# Angular pattern of slip at the edge of a (001) wafer

A hoop stress of uniform size along the edge of a (001) wafer does not load the slip systems equally at every azimuth. This guide derives the angular pattern of the largest resolved shear stress. At each **Predict** prompt, stop and write down your answer before reading on.

## Premises and conventions

1. The crystal axes are $x=[100]$, $y=[010]$ and $z=[001]$. The wafer normal is $z$.
2. The azimuth $\theta$ of an edge point is measured from $[100]$ towards $[010]$. The outward radial and tangential unit vectors there are
$$\mathbf r=(\cos\theta,\sin\theta,0),\qquad \mathbf t=(-\sin\theta,\cos\theta,0).$$
3. The rim carries no traction, so $\boldsymbol\sigma\mathbf r=0$. The wafer is in plane stress, so $\boldsymbol\sigma\mathbf z=0$.
4. The hoop stress $s=\mathbf t\cdot\boldsymbol\sigma\mathbf t$ has the same value at every azimuth. Tension is positive.
5. Slip takes place on $\{111\}$ planes along $\langle110\rangle$ directions lying in them. Both senses of slip are equivalent, so the magnitude of the resolved shear is what counts.

## Step 1: The stress at the edge

**Predict:** how many independent stress components survive premise 3?

In the basis $(\mathbf r,\mathbf t,\mathbf z)$, the condition $\boldsymbol\sigma\mathbf r=0$ removes every component with an index $r$, because $\boldsymbol\sigma$ is symmetric. The condition $\boldsymbol\sigma\mathbf z=0$ likewise removes every component with an index $z$. One component is left:
$$\boldsymbol\sigma=s\,\mathbf t\,\mathbf t^{\mathsf T}.$$

The edge is therefore under uniaxial stress along its own tangent. As $\theta$ changes, this stress axis turns relative to the crystal.

## Step 2: Resolve the stress on a slip system

Let $\mathbf n$ be the unit normal of a slip plane and $\mathbf b$ the unit slip direction. The traction on the plane is $\boldsymbol\sigma\mathbf n$, and its component along $\mathbf b$ is the resolved shear stress:
$$\tau=\mathbf b\cdot\boldsymbol\sigma\mathbf n=s\,(\mathbf t\cdot\mathbf n)(\mathbf t\cdot\mathbf b).$$

Write $\mathbf t=(u,v,0)$, with $u=-\sin\theta$ and $v=\cos\theta$, so that $u^2+v^2=1$.

**Predict:** there are four planes with three directions each. Will the twelve systems give twelve different magnitudes?

The normals have length $\sqrt3$ before normalization and the directions have length $\sqrt2$. Every product therefore carries the factor $1/\sqrt6$. The remaining factors are as follows.

| Plane | Slip directions, in order | $\sqrt6\,\tau/s$, in the same order |
|---|---|---|
| $(111)$ | $[01\bar1],\ [10\bar1],\ [1\bar10]$ | $v(u+v),\ u(u+v),\ u^2-v^2$ |
| $(11\bar1)$ | $[011],\ [101],\ [1\bar10]$ | $v(u+v),\ u(u+v),\ u^2-v^2$ |
| $(1\bar11)$ | $[011],\ [10\bar1],\ [110]$ | $v(u-v),\ u(u-v),\ u^2-v^2$ |
| $(1\bar1\bar1)$ | $[01\bar1],\ [101],\ [110]$ | $v(u-v),\ u(u-v),\ u^2-v^2$ |

The first two rows agree, and so do the last two. The reason is that $\mathbf t$ has no $z$ component, so reversing the $z$ components of $\mathbf n$ and $\mathbf b$ leaves both scalar products unchanged. The twelve systems supply five expressions.

## Step 3: Find the largest magnitude

**Predict:** which of the five expressions can be largest, and can $|u^2-v^2|$ ever beat the others?

Of the two numbers $|u+v|$ and $|u-v|$, the larger equals $|u|+|v|$. The largest magnitude among the four expressions of the form $u(u\pm v)$ and $v(u\pm v)$ is therefore
$$\max(|u|,|v|)\,(|u|+|v|)=\max(u^2,v^2)+|uv|.$$

The fifth expression obeys
$$|u^2-v^2|\le\max(u^2,v^2)\le\max(u^2,v^2)+|uv|.$$

It can tie with the others but cannot exceed them. Hence
$$\tau_{\max}(\theta)=\frac{|s|}{\sqrt6}\left[\max(u^2,v^2)+|uv|\right].$$

Now return to the azimuth. From $u^2+v^2=1$ and $v^2-u^2=\cos2\theta$,
$$\max(u^2,v^2)=\frac{1+|\cos2\theta|}{2},\qquad |uv|=\frac{|\sin2\theta|}{2}.$$

Substitution gives
$$\tau_{\max}(\theta)=\frac{|s|}{2\sqrt6}\left(1+|\cos2\theta|+|\sin2\theta|\right).$$

## Step 4: Locate the maxima and minima

**Predict:** the wafer surface has fourfold symmetry. Will the pattern have four maxima or eight?

Square the sum of the two absolute values:
$$\left(|\cos2\theta|+|\sin2\theta|\right)^2=1+2|\sin2\theta\cos2\theta|=1+|\sin4\theta|.$$

The sum is not negative, so taking the positive root gives
$$\boxed{\tau_{\max}(\theta)=\frac{|s|}{2\sqrt6}\left(1+\sqrt{1+|\sin4\theta|}\right)}$$

This expression increases with $|\sin4\theta|$, which runs from 0 to 1. Its extremes follow without differentiation.

- **Minima:** $\sin4\theta=0$, so $\theta=k\pi/4$ with integer $k$. Even $k$ gives the in-plane $\langle100\rangle$ directions and odd $k$ the in-plane $\langle110\rangle$ directions. The value at all eight is $|s|/\sqrt6$.
- **Maxima:** $|\sin4\theta|=1$, so $\theta=\pi/8+k\pi/4$. The value at all eight is $(1+\sqrt2)|s|/(2\sqrt6)$.

The range is therefore
$$\frac{|s|}{\sqrt6}\le\tau_{\max}(\theta)\le\frac{(1+\sqrt2)\,|s|}{2\sqrt6}.$$

Each maximum lies midway between neighbouring $\langle100\rangle$ and $\langle110\rangle$ directions, 22.5° from each. There are eight because the mirror lines along $\langle100\rangle$ and $\langle110\rangle$ map a maximum on one side to an equal maximum on the other.

**Predict:** which systems carry the largest shear at $\theta=\pi/8$?

Here $u<0<v$ and $|u|<v$. The largest magnitude is that of $v(u-v)$, and the table assigns it to $(1\bar11)[011]$ and $(1\bar1\bar1)[01\bar1]$. These two systems share the maximum.

## Step 5: Turn the stress pattern into a slip pattern

Add one more premise, Schmid's law with a common threshold: a system slips when the magnitude of its resolved shear exceeds $\tau_c$, and $\tau_c$ is the same for all twelve systems.

**Predict:** what happens if $\tau_c$ lies between the minimum and maximum of $\tau_{\max}(\theta)$?

Slip is then confined to arcs centred on the eight maxima. To find their width, let $\varphi$ be the azimuth measured from the nearest maximum, so $|\varphi|\le\pi/8$. Around the maximum at $\theta=\pi/8$, both $\cos2\theta$ and $\sin2\theta$ are non-negative, and
$$\cos2\theta+\sin2\theta=\sqrt2\cos\left(2\theta-\frac{\pi}{4}\right)=\sqrt2\cos2\varphi.$$

The boxed result has period $\pi/4$, so the same form holds around every maximum:
$$\tau_{\max}=\frac{|s|}{2\sqrt6}\left(1+\sqrt2\cos2\varphi\right).$$

Setting this equal to $\tau_c$ gives the half-width of each slipped arc:
$$\varphi_c=\frac12\arccos\left[\frac{1}{\sqrt2}\left(\frac{2\sqrt6\,\tau_c}{|s|}-1\right)\right].$$

Eight arcs of width $2\varphi_c$ on a circumference of angle $2\pi$ occupy the fraction
$$f=\frac{8\cdot2\varphi_c}{2\pi}=\frac{8\varphi_c}{\pi}.$$

## Numerical illustration: a germanium wafer

Take a (001) germanium wafer with a tensile edge stress $s=$ 3 MPa. For the threshold, use an assumed model value $\tau_c=$ 1.4 MPa.

**Predict:** will the whole edge slip, part of it, or none?

First calculate the extremes of the largest resolved shear:

- At $\langle100\rangle$ and $\langle110\rangle$: $s/\sqrt6=$ 1.225 MPa.
- At the eight maxima: $(1+\sqrt2)s/(2\sqrt6)=$ 1.478 MPa.

The threshold lies between these values, so part of the edge slips. The half-width formula gives $\varphi_c=$ 12.3°. Each slipped arc spans 24.6°, and the eight arcs together cover 54.6 percent of the circumference.

Two equal humps rise above the threshold between $[100]$ and $[010]$, and the curves cross below it at $[110]$, where one pair of slip systems takes over from the other. The curves are the resolved shear magnitudes of the two leading expressions in this quadrant, and the upper one at each azimuth is $\tau_{\max}(\theta)$. The edge stress is fixed at $s=$ 3 MPa and the threshold at $\tau_c=$ 1.4 MPa.

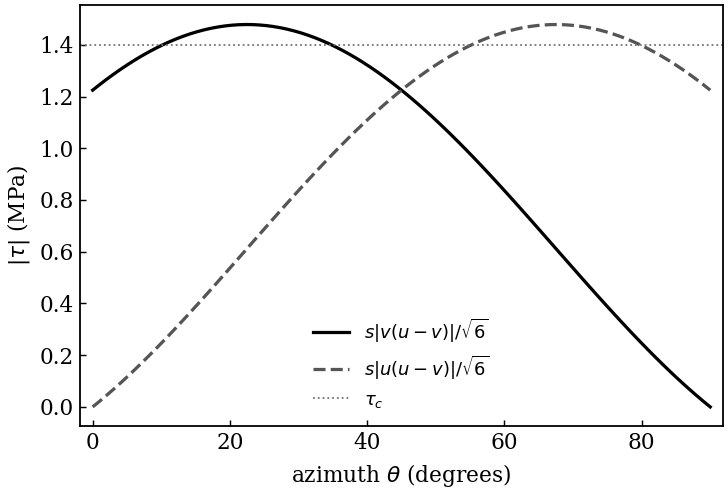

The two shear stresses follow from the stated edge stress and the slip geometry. The arc width and the slipped fraction also depend on the assumed threshold, so they are results of the model. In this model, the $\langle100\rangle$ and $\langle110\rangle$ edge points remain free of slip, while slip appears in eight equal arcs centred midway between them.